# Covalent singlets and triplets of naphthalene: response of the spin-function count

## Question

Model the π system of naphthalene as $N=10$ centres in two six-membered rings that share one bond, so that there are $n_b=11$ bonds. Each centre carries one spatial orbital, the orbitals are orthonormal, and there are ten electrons. A state is *covalent* if every orbital is singly occupied. Spins are in units of $\hbar$.

Let $f(N,S)$ be the number of independent covalent states with total spin $S$ and one fixed projection $M$. It is also the number of multiplets of spin $S$, each containing $2S+1$ states. States of all spatial symmetries are counted together.

Derive $f(N,S)$ and evaluate it for this model. Then make each of the following changes separately. Predict the sign and rough size of the effect by reasoning, and then calculate it.

1. The total spin is raised from 0 to 1, and then from 1 to 2.
2. One centre is removed together with its electron. Alternatively, one electron is removed while all ten orbitals remain, with double occupation still excluded.
3. A third six-membered ring is fused to an outer bond, adding four centres and four electrons.
4. The two electrons of one bond are constrained to form a pair singlet.
5. An exchange coupling that favours pair singlets is switched on along all bonds.
6. Ionic configurations, with empty and doubly occupied orbitals, are admitted.

## Solution: the reference count

**Recursion.** A covalent Slater determinant assigns spin up or down to each of $N$ orbitals taken in a fixed order. The covalent states therefore form the $2^N$-dimensional space of $N$ spins $\tfrac12$. Couple these spins one at a time. By the Clebsch–Gordan rule, one more spin turns a multiplet of spin $S'>0$ into two multiplets, of spins $S'+\tfrac12$ and $S'-\tfrac12$, and turns a singlet into one doublet. Hence, for $S\ge0$ and integer $N/2-S$,

$$f(N,S)=f\left(N-1,S-\tfrac12\right)+f\left(N-1,S+\tfrac12\right),\tag{1}$$

with $f(0,0)=1$, $f(N,-\tfrac12)=0$, and $f(N,S)=0$ for $S>N/2$. In the branching diagram, whose coordinates are $N$ and $S$, $f(N,S)$ counts the paths from $(0,0)$ to $(N,S)$ that rise or fall by $\tfrac12$ at each step and do not go below $S=0$.

**Closed form.** The number of spin products with projection $M$ is

$$B_M=\binom{N}{N/2-M},$$

where a binomial coefficient is zero if its lower index is negative or exceeds the upper one. Put $k=N/2-S$ and consider the difference $B_S-B_{S+1}=\binom Nk-\binom N{k-1}$. The two points on the right of (1) have the indices $k$ and $k-1$, so Pascal's rule $\binom Nk=\binom{N-1}k+\binom{N-1}{k-1}$ shows that this difference obeys (1). It equals 1 at the origin and vanishes for $S>N/2$. It also vanishes at $S=-\tfrac12$, where the two binomials are equal. By induction on $N$ it equals $f$, and with $\binom N{k-1}=\binom Nk\,k/(N-k+1)$,

$$f(N,S)=\binom{N}{N/2-S}-\binom{N}{N/2-S-1}=\frac{(2S+1)\,N!}{(N/2+S+1)!\,(N/2-S)!}.\tag{2}$$

**Permutation symmetry.** Write the label $j$ in the first row of a Young diagram if step $j$ of a path rises, and in the second row if it falls. A path ending at $S$ has $a=N/2+S$ rises and $b=N/2-S$ falls. The condition that it not go below zero is the condition that the tableau be standard. Thus $f(N,S)$ is the dimension of the irreducible representation $[a,b]$ of the symmetric group. The hook lengths of this shape multiply to $(a+1)!\,b!/(a-b+1)$, so the hook-length formula reproduces (2). For ten spins the singlets belong to $[5,5]$ and the triplets to $[6,4]$.

**Sum rule.** In $\sum_S(2S+1)(B_S-B_{S+1})$, each $B_S$ with $S>0$ has the coefficient $(2S+1)-(2S-1)=2$. The term $B_0$, present for even $N$, has the coefficient 1. Since $B_{-M}=B_M$, the binomial theorem gives

$$\sum_S(2S+1)f(N,S)=\sum_{M=-N/2}^{N/2}B_M=2^N.\tag{3}$$

**Values for naphthalene.** Write $f_S=f(10,S)$.

| $S$ | $B_S$ | multiplets $f_S$ | states $(2S+1)f_S$ |
|---|---|---|---|
| 0 | 252 | 42 | 42 |
| 1 | 210 | 90 | 270 |
| 2 | 120 | 75 | 375 |
| 3 | 45 | 35 | 245 |
| 4 | 10 | 9 | 81 |
| 5 | 1 | 1 | 11 |

The last column adds up to 1024, which is $2^{10}$.

**Other occupations.** The total spin operators do not change orbital occupations, and an empty or doubly occupied orbital has spin zero. Any configuration with $m$ singly occupied orbitals therefore contributes $f(m,S)$ multiplets of spin $S$.

## 1. Raising the total spin

**Reasoning.** Every singlet path passes through $(9,\tfrac12)$, whereas a triplet path can pass through $(9,\tfrac12)$ or $(9,\tfrac32)$. The first step must therefore increase the count.

For the size, note that by (2) $f$ is the drop of $B_M$ between $M=S$ and $M=S+1$. The binomial distribution of $M$ has variance $N/4$. As an estimate, replace it by a Gaussian proportional to $e^{-2M^2/N}$, and replace the drop by the magnitude of the slope at $M=S+\tfrac12$. This gives

$$\frac{f(N,S+1)}{f(N,S)}\approx\frac{2S+3}{2S+1}\,e^{-4(S+1)/N}.$$

The Gaussian is steepest at $M=\sqrt N/2$, which places the largest count near $S=(\sqrt N-1)/2$, here 1.08. We predict a factor of about 2.0 from singlets to triplets, followed by a decrease, with a factor of about 0.75, from triplets to quintets.

**Calculation.** Raising $S$ by one in (2) changes the prefactor and each factorial in the denominator:

$$\frac{f(N,S+1)}{f(N,S)}=\frac{(2S+3)(N-2S)}{(2S+1)(N+2S+4)}.\tag{4}$$

The numerator exceeds the denominator by $2[N+2-4(S+1)^2]$. The count therefore rises if

$$N+2>4(S+1)^2,\tag{5}$$

stays the same at equality, and falls otherwise. For $N=10$, condition (5) holds at $S=0$ and fails for $S\ge1$, so the triplets are the most numerous multiplets. The two factors are 2.14 and 0.833: a gain of 48 multiplets followed by a loss of 15, with the predicted signs.

At $S=0$, equation (4) gives the ratio of triplets to singlets for even $N$:

$$r(N)=\frac{f(N,1)}{f(N,0)}=\frac{3N}{N+4}.\tag{6}$$

This ratio increases with $N$ and stays below 3.

## 2. Removing a centre or an electron

**Reasoning.** Nine electrons have half-integer spin, so compare doublets with the former singlets and quartets with the former triplets. Removing a centre halves the number of states, by (3). Yet each singlet path consists of a path to $(9,\tfrac12)$ and one forced downward step. The number of doublets therefore equals the former number of singlets, and the count for the lowest spin does not change.

By (1), the triplets number as many as these doublets and the quartets together. The quartets thus number $f_1-f_0$. Since $f_1$ is about twice $f_0$, this is about half the former triplet count.

If the orbital stays and the electron alone is removed, the vacancy can lie on any of ten centres. Both nine-electron counts are then multiplied by ten, and both exceed their ten-electron counterparts.

**Calculation.** From (2),

$$\frac{f(N-1,S+\tfrac12)}{f(N,S)}=\frac{(S+1)(N-2S)}{(2S+1)N}.$$

This is 1 at $S=0$ for every even $N\ge2$. For $N=10$ and $S=1$ it is 0.533. Nine centres have 42 doublets and 48 quartets.

Nine electrons on ten centres, without double occupation, have $10f(9,\tfrac12)$ doublets and $10f(9,\tfrac32)$ quartets. These numbers are 420 and 480, which are 10 times the singlet count and 5.33 times the triplet count.

## 3. Fusing a third ring

**Reasoning.** Four more spins multiply the number of states by $2^4=16$. By (2), these four spins form two singlets, three triplets and one quintet. A total singlet requires the old and the added spins to be equal. A total triplet arises once from each pair of spins that satisfies the triangle condition with 1. Therefore

$$f(14,0)=2f_0+3f_1+f_2,$$

$$f(14,1)=2f_1+3(f_0+f_1+f_2)+(f_1+f_2+f_3)=3f_0+6f_1+4f_2+f_3.$$

Part 1 gave $f_0<f_1<3f_0$ and $f_2<f_1$, so the singlet count grows by a factor between 5 and 14. Rounding both $f_1$ and $f_2$ to $2f_0$ suggests a factor of about ten. Because $f_1$ is the largest of the $f_S$, the triplet count grows by a factor between 6 and 14.

Both factors are below 16, so singlets and triplets become more numerous while their shares of all covalent states fall. By (6), the triplets grow by the larger factor.

**Calculation.** Adding two centres at fixed $S$ multiplies (2) by

$$G_S(N)=\frac{f(N+2,S)}{f(N,S)}=\frac{4(N+1)(N+2)}{(N+2S+4)(N-2S+2)}.\tag{7}$$

The added ring gives the factor $G_S(10)\,G_S(12)$. The share of spin $S$ among the covalent states is $(2S+1)f(N,S)/2^N$.

| | singlets | triplets |
|---|---|---|
| growth factor | 10.2 | 11.1 |
| multiplets for $N=14$ | 429 | 1001 |
| share for $N=10$ | 4.10 % | 26.4 % |
| share for $N=14$ | 2.62 % | 18.3 % |

The ratio $r$ rises from 2.14 to 2.33. At $N=14$ and $S=1$ the two sides of (5) are equal, so the quintets now number as many as the triplets. At fixed $S$, (7) tends to 4 as $N\to\infty$, and the factor per added ring tends to 16.

## 4. Constraining one bond to a pair singlet

**Reasoning.** A constraint selects a subspace, so the counts cannot rise. For the spins on centres $i$ and $j$, the operator $\mathbf s_i\cdot\mathbf s_j$ has the eigenvalue $-\tfrac34$ in the pair singlet and $+\tfrac14$ in the pair triplet. The projector on the pair singlet is therefore

$$P_{ij}=\tfrac14-\mathbf s_i\cdot\mathbf s_j .$$

Among all $2^N$ states it retains one quarter, since one of the four states of the pair is a singlet.

Now restrict attention to the $f(N,S)$ states of given $S$ and $M$. The projector commutes with the total spin and maps this space into itself. The fraction retained, $p_S$, is its trace divided by $f(N,S)$. Permutations of the spins also map the space into itself and turn any pair into any other, so all $N(N-1)/2$ pairs have the same mean value $c_S$ of $\mathbf s_i\cdot\mathbf s_j$. Averaging the identity $\mathbf S^2=\tfrac34N+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$ over the space gives

$$c_S=\frac{S(S+1)-3N/4}{N(N-1)},\qquad p_S=\tfrac14-c_S.\tag{8}$$

For $N=10$, both $c_0$ and $c_1$ are negative, and $c_0$ is the lower. We predict that more than a quarter of each set survives, with the larger fraction for the singlets. The fraction is the same for the shared bond as for any outer bond.

**Calculation.** The constrained pair has spin zero, so the other $N-2$ electrons carry the whole spin $S$, and $f(N-2,S)$ multiplets survive. From (7),

$$p_S=\frac{f(N-2,S)}{f(N,S)}=\frac{(N-2S)(N+2S+2)}{4N(N-1)}.\tag{9}$$

The numerator equals $N^2+2N-4S(S+1)$, so the path count (9) agrees with the trace result (8).

The singlets fall from 42 to 14, a surviving fraction of 0.333. The triplets fall from 90 to 28, a fraction of 0.311. The ratio of triplets to singlets drops to $r(8)=2$.

## 5. Switching on exchange

Take the Heisenberg model on the covalent space,

$$H=J\sum_{\text{bonds }ij}\mathbf s_i\cdot\mathbf s_j ,$$

with the same coupling on every bond and an assumed value of $J$ equal to 2 eV. The energies below belong to this model, and their zero is the common energy of all covalent states at $J=0$. Define the centroid $\bar E_S$ as the mean energy of the $f(N,S)$ multiplets of spin $S$.

**Reasoning.** The Hamiltonian commutes with the total spin, so its eigenstates can be chosen with definite $S$ and $M$. The dimensions of these spaces do not contain $J$, and the counts do not change.

The energies do respond. A bond contributes $-3J/4$ as a pair singlet and $+J/4$ as a pair triplet, so its mean contribution vanishes when the pair-singlet fraction is one quarter. Part 4 gave $p_0>p_1>\tfrac14$. For $J>0$ both centroids must fall, and the singlet centroid must fall further. The singlet fraction $p_0=\tfrac13$ exceeds one quarter by $\tfrac1{12}$, so eleven bonds lower the singlet centroid by about $J$.

**Calculation.** The sum of the eigenvalues in a space of given $S$ and $M$ is the trace of $H$ there. For each bond, $f(N-2,S)$ dimensions have the pair-singlet eigenvalue and the rest have the pair-triplet eigenvalue. Hence

$$\bar E_S=n_bJ\left[-\tfrac34p_S+\tfrac14(1-p_S)\right]=n_bJ\,\frac{S(S+1)-3N/4}{N(N-1)}.\tag{10}$$

The singlet centroid moves to −1.83 eV and the triplet centroid to −1.34 eV. Their separation is

$$\bar E_1-\bar E_0=\frac{2n_bJ}{N(N-1)},$$

which is 0.489 eV. It is linear in $J$, changes sign with $J$, and depends on the number of bonds but not on their arrangement.

For $N=10$, (10) is negative for $S\le2$ and positive for $S\ge3$. The shifts cancel when weighted by the numbers of states $(2S+1)f_S$, because each $\mathbf s_i\cdot\mathbf s_j$ has zero trace over the whole covalent space.

## 6. Admitting ionic configurations

**Reasoning.** With $N$ electrons in $N$ orbitals, a configuration with $d$ doubly occupied orbitals has $d$ empty ones and $m=N-2d$ singly occupied ones. There are

$$W_d=\frac{N!}{d!\,d!\,(N-2d)!}$$

such configurations, so the total number of multiplets of spin $S$ becomes

$$T_S=\sum_{d=0}^{N/2}W_d\,f(N-2d,S).\tag{11}$$

The term $d=0$ is the covalent count, and no term is negative. The term $d=1$ is $N(N-1)p_S$ times the covalent count, by (9). This factor is 30 for the singlets and 28 for the triplets, so both counts must grow by more than an order of magnitude.

The ratio of triplets to singlets must move the other way. Since $f(m,1)=r(m)f(m,0)$, the ratio $T_1/T_0$ is a mean of $r(m)$ with the positive weights $W_d\,f(m,0)$. Every ionic configuration has $m<10$ and therefore $r(m)<r(10)$. Two of the four occupation states of an orbital are singly occupied, which suggests $m=N/2$ as a typical value. Inserting it in (6) gives an estimate of 1.7 for the new ratio.

**Calculation.** The terms of (11) for $N=10$ are:

| $d$ | $m$ | $W_d$ | singlets | triplets |
|---|---|---|---|---|
| 0 | 10 | 1 | 42 | 90 |
| 1 | 8 | 90 | 1260 | 2520 |
| 2 | 6 | 1260 | 6300 | 11340 |
| 3 | 4 | 4200 | 8400 | 12600 |
| 4 | 2 | 3150 | 3150 | 3150 |
| 5 | 0 | 252 | 252 | 0 |
| sum | | 8953 | 19404 | 29700 |

The sums also follow in closed form. A determinant of projection $M$ is fixed by choosing $N/2+M$ orbitals for the up spins and, independently, $N/2-M$ orbitals for the down spins. There are thus $B_M^2$ such determinants. A multiplet has one state for each projection with $|M|\le S$, so $T_S$ is the number of states with $M=S$ minus the number with $M=S+1$. Factoring this difference and using (2) and Pascal's rule gives

$$T_S=(B_S-B_{S+1})(B_S+B_{S+1})=f(N,S)\binom{N+1}{N/2-S}.\tag{12}$$

The singlet count is multiplied by 462 and the triplet count by 330, in agreement with the table. The covalent multiplets make up 0.216 % of all singlets and 0.303 % of all triplets.

The binomial factors in (12) for $S=1$ and $S=0$ are in the ratio $N/(N+4)$. With (6),

$$\frac{T_1}{T_0}=\frac{3N^2}{(N+4)^2}.$$

Admitting the ionic configurations therefore lowers the ratio of triplets to singlets from 2.14 to 1.53, a decrease of 28.6 %.

Compared with the covalent ratio $r(N)$, the ratio $T_1/T_0$ that includes ionic configurations is lower at every even $N$, by the factor $N/(N+4)$. The figure shows both for $N$ electrons on $N$ centres, drawn as continuous curves that rise towards the common limit 3. Constraining one bond or fusing a third ring only moves the ratio along the covalent curve, from $N=10$ to the points at $N=8$ and $N=14$, and changes it less than the drop to the ionic curve does.

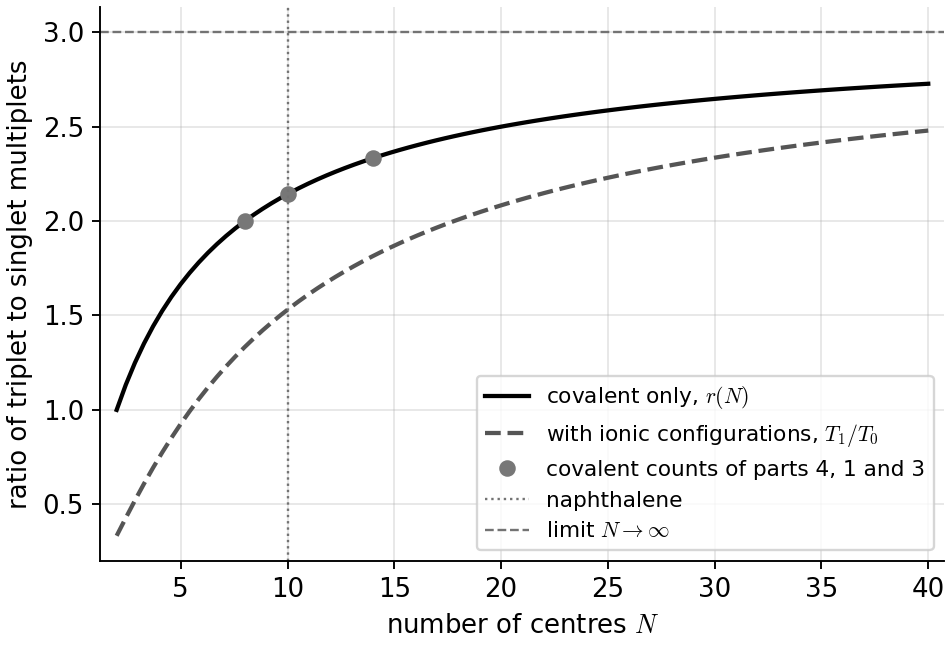

